Sharing one thickness correction among etch, plating and CMP: the parallel-resistor rule

1. What I want to show

A copper line gets its final thickness from three successive steps: trench etch, plating and chemical mechanical polishing (CMP). Each step can take out part of a deviation, and each such move has a cost. I want the cheapest way to share the correction when fresh disturbances enter at every step.

I number the steps i = 1, …, n in process order. For the copper line n = 3, with etch as 1, plating as 2 and CMP as 3. My conventions are these.

eᵢ is the deviation known just before step i: the predicted final line thickness minus its target, with all remaining steps run at their nominal recipes. A positive eᵢ means a line that would come out too thick.

uᵢ is the shift of final thickness produced by the recipe move at step i. A negative uᵢ makes the line thinner.

wᵢ is the disturbance that step i adds. It becomes known through the next reading. The deviation therefore runs as

eᵢ₊₁ = eᵢ + uᵢ + wᵢ,

and eₙ₊₁ is the final error.

A move costs rᵢuᵢ² with rᵢ > 0, and the final error costs q eₙ₊₁² with q > 0. The moves may take any real value. I minimise the expected total

J = E[ r₁u₁² + … + rₙuₙ² + q eₙ₊₁² ].

Each uᵢ may depend on the readings e₁, …, eᵢ, which I call the history Hᵢ, and on nothing later. The first deviation e₁ is a given number.

About the noise I assume two things. Given the history Hᵢ and the move uᵢ, the disturbance wᵢ has mean zero, and it has a variance σᵢ² which is a fixed number that no move can alter. The shape of its distribution is left open.

The result is a recursion that starts from Pₙ₊₁ = q and runs backwards:

1/Pᵢ = 1/Pᵢ₊₁ + 1/rᵢ.

The optimal move is

uᵢ = −eᵢ Pᵢ₊₁/(rᵢ + Pᵢ₊₁),

and the least expected cost from step i onwards is Pᵢeᵢ² plus a constant set by the noise. Neither Pᵢ nor the rule for uᵢ contains the variances.

The recursion is the rule for resistors in parallel: Pᵢ is rᵢ in parallel with everything downstream. Since Pᵢ = rᵢPᵢ₊₁/(rᵢ + Pᵢ₊₁), I can also write the move as uᵢ = −Pᵢeᵢ/rᵢ. I use both forms below.

2. Route A: backwards, one step at a time

Let Vᵢ(e) be the least expected cost still to be paid when the deviation before step i is e. I claim that

Vᵢ(e) = Pᵢe² + cᵢ,

with cᵢ independent of e. I prove it from the end towards the start.

After the last step nothing can be moved any more, so Vₙ₊₁(e) = q e². The claim holds there with Pₙ₊₁ = q and cₙ₊₁ = 0.

Now suppose it holds at i + 1. I stand before step i with deviation e and choose u. Whatever is done later, the expected later cost given the next reading is at least Vᵢ₊₁(e + u + w), and the best later policy attains this value. So the quantity to minimise over u is

r u² + E[P(e + u + w)²] + cᵢ₊₁,

where I write r for rᵢ, P for Pᵢ₊₁ and w for wᵢ. The mean is taken with the history and the move held fixed.

I expand the square in w:

E[P(e + u + w)²] = P(e + u)² + 2P(e + u)E[w] + P E[w²].

The middle term vanishes because w has mean zero given the history and the move. The last term is Pσᵢ². Hence I must minimise

r u² + P(e + u)² + Pσᵢ² + cᵢ₊₁.

The noise appears here as an added constant, so it cannot shift the minimum in u. To find that minimum I collect powers of u:

r u² + P(e + u)² = (r + P)u² + 2Peu + Pe².

Completing the square gives

(r + P)[u + Pe/(r + P)]² + Pe² − P²e²/(r + P).

The last two terms combine to

Pe²(r + P − P)/(r + P) = rPe²/(r + P).

The bracket is squared and its factor r + P is positive. The minimum therefore lies at the single point

u = −Pe/(r + P),

which is the stated move. What remains is

Vᵢ(e) = [rP/(r + P)]e² + Pσᵢ² + cᵢ₊₁.

This has the claimed form with

Pᵢ = rᵢPᵢ₊₁/(rᵢ + Pᵢ₊₁) and cᵢ = cᵢ₊₁ + Pᵢ₊₁σᵢ².

Taking the reciprocal of the first relation,

1/Pᵢ = (rᵢ + Pᵢ₊₁)/(rᵢPᵢ₊₁) = 1/Pᵢ₊₁ + 1/rᵢ.

So the claim passes from i + 1 to i, and by induction it holds down to i = 1. Adding up the constants gives the least expected cost of the whole chain:

J_min = P₁e₁² + P₂σ₁² + P₃σ₂² + … + Pₙ₊₁σₙ².

3. Route B: every disturbance is shared out on its own

Here I use no cost-to-go function and no backward induction. I look at the whole chain at once and ask who pays for each disturbance.

A lemma on sharing

Let a total S be split into shares a₁, …, aₘ, and let share aⱼ cost ρⱼaⱼ² with ρⱼ > 0. Define Π by

1/Π = 1/ρ₁ + … + 1/ρₘ.

Then

Σ ρⱼaⱼ² = ΠS² + Σ ρⱼ(aⱼ − ΠS/ρⱼ)².

To check this I expand the last sum. It gives

Σ ρⱼaⱼ² − 2ΠS Σ aⱼ + Π²S² Σ 1/ρⱼ.

With Σ aⱼ = S and Σ 1/ρⱼ = 1/Π this equals Σ ρⱼaⱼ² − 2ΠS² + ΠS², that is, Σ ρⱼaⱼ² − ΠS². Adding ΠS² gives the left side.

So the cost of sharing S is at least ΠS². Equality holds precisely when aⱼ = ΠS/ρⱼ for every j. These shares do add up to S, because Σ ΠS/ρⱼ = S.

In circuit terms S is a current that enters parallel resistors ρⱼ, the shares are the branch currents, and ΠS is the common voltage.

Splitting the cost by disturbance

A policy with infinite expected cost cannot be optimal, because making no move at all has the finite cost q(e₁² + σ₁² + … + σₙ²). I therefore keep policies with finite cost. As every rⱼ and q is positive, their moves and their final error have finite mean squares.

For a quantity Z that is known after the last step I define

Δ₀Z = E[Z | H₁],
ΔₖZ = E[Z | Hₖ₊₁] − E[Z | Hₖ] for k = 1, …, n.

ΔₖZ is the change in the forecast of Z caused by the reading after step k. The sum telescopes, so Z = Δ₀Z + Δ₁Z + … + ΔₙZ.

Different terms are uncorrelated. Take k < l. Then ΔₖZ is already known at Hₗ, while ΔₗZ has mean zero given Hₗ. The mean of their product is therefore zero, and

E[Z²] = Σ E[(ΔₖZ)²], with k from 0 to n.

I apply this to every move and to the final error. Adding up the process equation gives

eₙ₊₁ = e₁ + (u₁ + … + uₙ) + (w₁ + … + wₙ).

Next I need Δₖ of each term for k ≥ 1.

For j ≤ k the move uⱼ is already known at Hₖ, so Δₖuⱼ = 0.

For j < k the disturbance wⱼ = eⱼ₊₁ − eⱼ − uⱼ is already known at Hₖ, so Δₖwⱼ = 0.

For j > k both forecasts of wⱼ are zero, since wⱼ has mean zero given Hⱼ and Hⱼ contains the earlier histories. Again Δₖwⱼ = 0.

For j = k the forecast goes from zero to the realised value, so Δₖwₖ = wₖ.

Together these give

Δₖeₙ₊₁ = wₖ + Σ Δₖuⱼ, with j from k + 1 to n.

If I write w₀ for e₁, the same line holds for k = 0. The incoming deviation is then simply the disturbance that arrives before the first step.

I rearrange this to

wₖ = Δₖeₙ₊₁ + Σ (−Δₖuⱼ), with j from k + 1 to n.

This is a sharing problem. The total wₖ is split among the later steps, with shares −Δₖuⱼ and coefficients rⱼ, and the final error, with share Δₖeₙ₊₁ and coefficient q.

The bound and the policy that meets it

I define Pᵢ directly by the sum

1/Pᵢ = 1/q + 1/rᵢ + 1/rᵢ₊₁ + … + 1/rₙ,

with Pₙ₊₁ = q. The difference between neighbouring lines is 1/Pᵢ − 1/Pᵢ₊₁ = 1/rᵢ, which is the recursion.

By the lemma, the part of the cost that belongs to wₖ is at least Pₖ₊₁wₖ². I take means, add over k and use E[wₖ²] = σₖ² for k ≥ 1:

J ≥ P₁e₁² + P₂σ₁² + … + Pₙ₊₁σₙ².

This holds for every admissible policy. Equality requires, for each k and each j > k,

Δₖuⱼ = −Pₖ₊₁wₖ/rⱼ.

Adding over k from 0 to j − 1 gives the move itself:

uⱼ = −λⱼ/rⱼ, with λⱼ = P₁e₁ + P₂w₁ + … + Pⱼwⱼ₋₁.

The disturbances in λⱼ are all known before step j, so this policy is admissible and the bound is attained.

It remains to show that this is the feedback rule, that is, λⱼ = Pⱼeⱼ. For j = 1 both sides are P₁e₁. Suppose it holds at j. Then uⱼ = −Pⱼeⱼ/rⱼ, and the process equation gives

Pⱼ₊₁eⱼ₊₁ = Pⱼ₊₁(1 − Pⱼ/rⱼ)eⱼ + Pⱼ₊₁wⱼ.

From the recursion, 1/Pⱼ − 1/rⱼ = 1/Pⱼ₊₁. Multiplying by PⱼPⱼ₊₁ turns this into Pⱼ₊₁(1 − Pⱼ/rⱼ) = Pⱼ. Hence

Pⱼ₊₁eⱼ₊₁ = Pⱼeⱼ + Pⱼ₊₁wⱼ = λⱼ + Pⱼ₊₁wⱼ = λⱼ₊₁.

So uⱼ = −Pⱼeⱼ/rⱼ at every step, and this equals −eⱼPⱼ₊₁/(rⱼ + Pⱼ₊₁). Route B has reached the same coefficients, the same moves and the same least cost.

What this route adds

The optimal final error can be read off share by share: Δₖeₙ₊₁ = Pₖ₊₁wₖ/q. Its mean is P₁e₁/q. Its variance is

Var(eₙ₊₁) = (P₂σ₁/q)² + (P₃σ₂/q)² + … + (Pₙ₊₁σₙ/q)².

The last factor Pₙ₊₁/q is 1, since no step remains to correct wₙ.

4. The copper line in numbers

I now take a model line. Its cost coefficients are assumed: r₁ = 3 for etch, r₂ = 6 for plating, r₃ = 3 for CMP and q = 6 for the final error, all in cost units per nm². The standard deviations of the disturbances are assumed too: σ₁ = 2 nm, σ₂ = 3 nm and σ₃ = 1 nm. The results below belong to this model.

Working backwards from P₄ = q, I get

P₃ = 2 per nm² before CMP,
P₂ = 1.50 per nm² before plating,
P₁ = 1 per nm² before etch.

The incoming deviation is given as e₁ = 12 nm. If no disturbance followed, it would be shared like this:

etch: −4 nm
plating: −2 nm
CMP: −4 nm
left as final error: 2 nm

The final error minus the three moves gives back e₁. Each move times its coefficient has the same size P₁e₁, which is the common voltage of the circuit.

The share of e₁ = 12 nm that each step removes when no disturbance follows is plotted against the CMP coefficient r₃, with r₁ = 3, r₂ = 6 and q = 6 cost units per nm² held fixed. As CMP becomes more expensive, its share passes to etch, to plating and to the final error, whose share equals that of plating because r₂ = q. The CMP curve crosses the etch curve at r₃ = r₁ and the plating curve at r₃ = r₂, since equal coefficients carry equal shares.

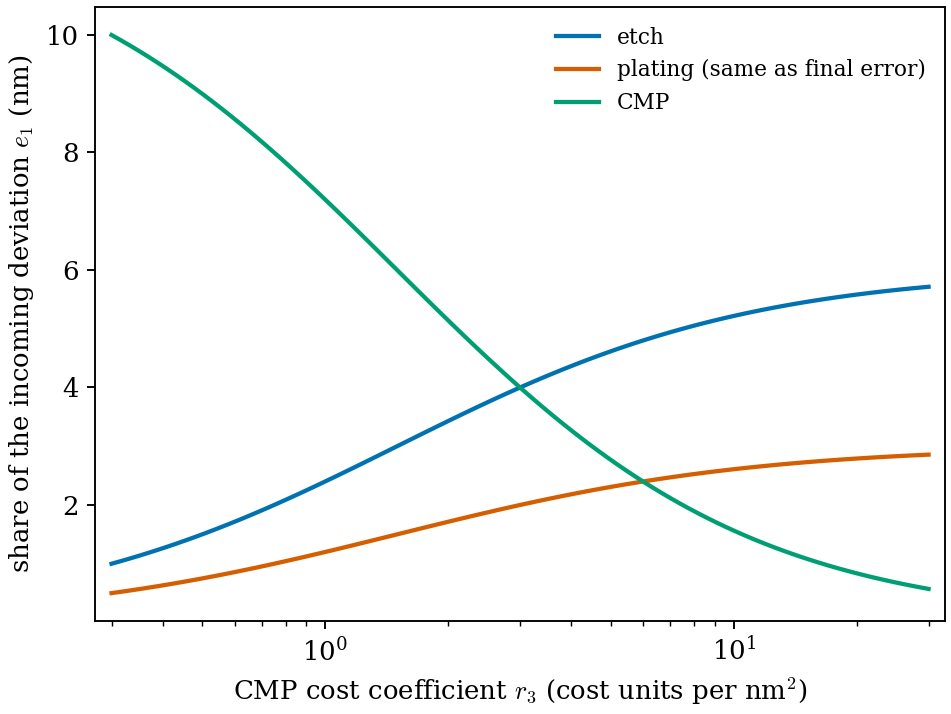

With the disturbances present I make the etch move of −4 nm and wait for the next reading. Let it be e₂ = 10 nm. The disturbance at etch was then w₁ = e₂ − e₁ − u₁ = 2 nm. The plating move follows from the reading:

u₂ = −e₂P₃/(r₂ + P₃) = −2.50 nm.

Let the reading after plating be e₃ = 6 nm, so that w₂ = −1.50 nm. The CMP move is

u₃ = −e₃P₄/(r₃ + P₄) = −4 nm.

The form from Route B, −(P₁e₁ + P₂w₁ + P₃w₂)/r₃, gives −4 nm, the same move built from the disturbances.

Before the first step the least expected cost is P₁e₁² + P₂σ₁² + P₃σ₂² + P₄σ₃² = 174 cost units. Of these, 30 come from the disturbances. The final error has mean 2 nm and standard deviation 1.50 nm.

For comparison I leave etch and plating at their nominal recipes and let CMP correct alone. The deviation before CMP is then e₁ + w₁ + w₂. Its mean square is e₁² + σ₁² + σ₂², because w₂ has mean zero given w₁. The expected cost becomes

P₃(e₁² + σ₁² + σ₂²) + P₄σ₃² = 320 cost units,

which is more than the shared correction costs.

5. Consequences I can use

Late disturbances weigh more. Since 1/rᵢ > 0, the recursion gives Pᵢ < Pᵢ₊₁. A disturbance of given variance therefore adds more to the expected cost the later it enters.

The incoming deviation does not care about order. P₁ depends on the sum of all 1/rⱼ, so exchanging two cost coefficients leaves P₁e₁² unchanged. The noise terms can change. If I exchange the coefficients of steps i and i + 1 and keep the variances at their positions, the one coefficient that changes is Pᵢ₊₁. It becomes smaller when the smaller r is moved to the later position.

Recipe units are easily included. Let a recipe setting be moved by xᵢ, with uᵢ = gᵢxᵢ, gᵢ ≠ 0 and a cost bᵢxᵢ² with bᵢ > 0. Then bᵢxᵢ² = (bᵢ/gᵢ²)uᵢ², so rᵢ = bᵢ/gᵢ². The recipe move is xᵢ = uᵢ/gᵢ.

The mean of the noise must vanish given the history. Suppose that before CMP the readings already tell me that w₃ has conditional mean m. This can happen even if w₃ averages to zero over all lots, for example when w₃ is a fixed multiple of w₂ plus fresh noise. The expected final cost then contains q(e₃ + u₃ + m)², and the square completion of Route A, with e₃ + m in place of e₃, gives

u₃ = −(e₃ + m)P₄/(r₃ + P₄).

For a given m = 1.5 nm and the reading above, the CMP move becomes −5 nm instead of −4 nm. Here the predictable part of the noise is corrected like a deviation that is already present.

6. What each route assumes

Both routes use the same process model: moves and disturbances add to the deviation, the deviation is known before each move, and the moves are unbounded. Both use quadratic costs with known coefficients. Both need disturbances whose mean is zero given the history and the move, and whose variances are finite and out of reach of the moves. Neither needs a Gaussian distribution, and neither needs the disturbances to be independent beyond these conditions.

Route A solves the problem from the end, with the best later policy inserted at each step. Its algebra needs rᵢ + Pᵢ₊₁ > 0. It therefore also covers a free move, rᵢ = 0, as long as Pᵢ₊₁ > 0: the move is then uᵢ = −eᵢ and Pᵢ = 0. It also accepts an extra cost tᵢeᵢ² with tᵢ ≥ 0 on the deviation before step i. That term does not contain uᵢ, so it adds tᵢ to the coefficient:

Pᵢ = tᵢ + rᵢPᵢ₊₁/(rᵢ + Pᵢ₊₁).

Route B assumes that the cost consists of the squared moves and the squared final error, so that each disturbance is split into shares which are each charged once. It divides by every rⱼ and by q, and so needs them all positive. It also uses finite mean squares, which Section 3 secured from the finite cost. In return it bounds the cost of every admissible policy in one stroke, and it shows how much of each disturbance is carried by each later step and how much is left in the final thickness.